# Energy corrections and charge transition levels

The formation energy of a charged defect depends on the Fermi energy, the energy at which electrons are exchanged with a reservoir. A defect of charge $+ze$ has given up $z$ electrons, so its formation energy rises with slope $z$. Where its line meets that of the neutral defect lies a charge transition level. An error in the energy of the charged defect therefore also appears as an error in the level, but the two are measured along different axes.

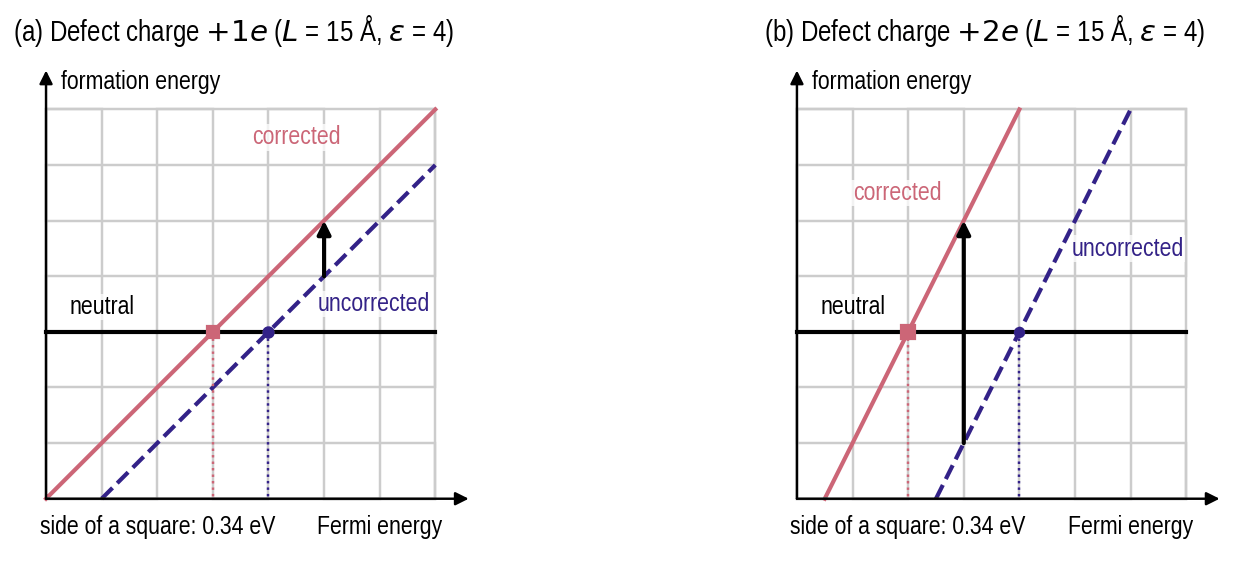

The example is a model defect in a periodically repeated cubic cell of side $L$, filled with a uniform medium of dielectric constant $\varepsilon$. The repeated charge needs a uniform neutralizing background, which cancels much of its far field and makes the computed energy too low. For a compact charge, the leading correction is

$$\Delta E = \frac{20.43\,z^2}{\varepsilon L}\ \text{eV}, \qquad L \text{ in Å}.$$

The black arrows show $\Delta E$ at fixed Fermi energy. The neutral line stays where it is, since a neutral defect in its own relaxed geometry has no such correction. The change in the level is the horizontal distance from the blue circle to the red square. Arrow and distance are linked by the slope:

$$\Delta E_\mathrm{F} = -\frac{\Delta E}{z}.$$

In (a) the two lengths are equal. In (b) the line is steeper, and the level moves by only part of the arrow's length; counting squares along both directions gives the fraction. The energy correction thus grows as $z^2$, but the shift of the level relative to neutral grows only as $z$.

**Levels between two charged states.** If one defect can carry either charge, the level between $+2e$ and $+1e$ follows from the same arrows. Both lines rise, so what counts is the difference between the arrow lengths, divided by the difference between the slopes, $2-1=1$. The level moves down by three squares, or $3 \times 0.34 = 1.02$ eV. This is more than either level in the figure moves, although part of the energy correction has cancelled.

For charges $z$ and $z'$ in the same cell and with the same $\varepsilon$, the general rule is

$$\Delta E_\mathrm{F} = -\frac{20.43}{\varepsilon L}\,\frac{z^2-z'^2}{z-z'}\ \text{eV} = -\frac{20.43}{\varepsilon L}\,(z+z')\ \text{eV}.$$

The shift depends on the *sum* of the charges. For $+1e$ and $-1e$ it is zero: both lines rise equally, and their crossing moves straight up. An unchanged level can therefore hide an error in both formation energies.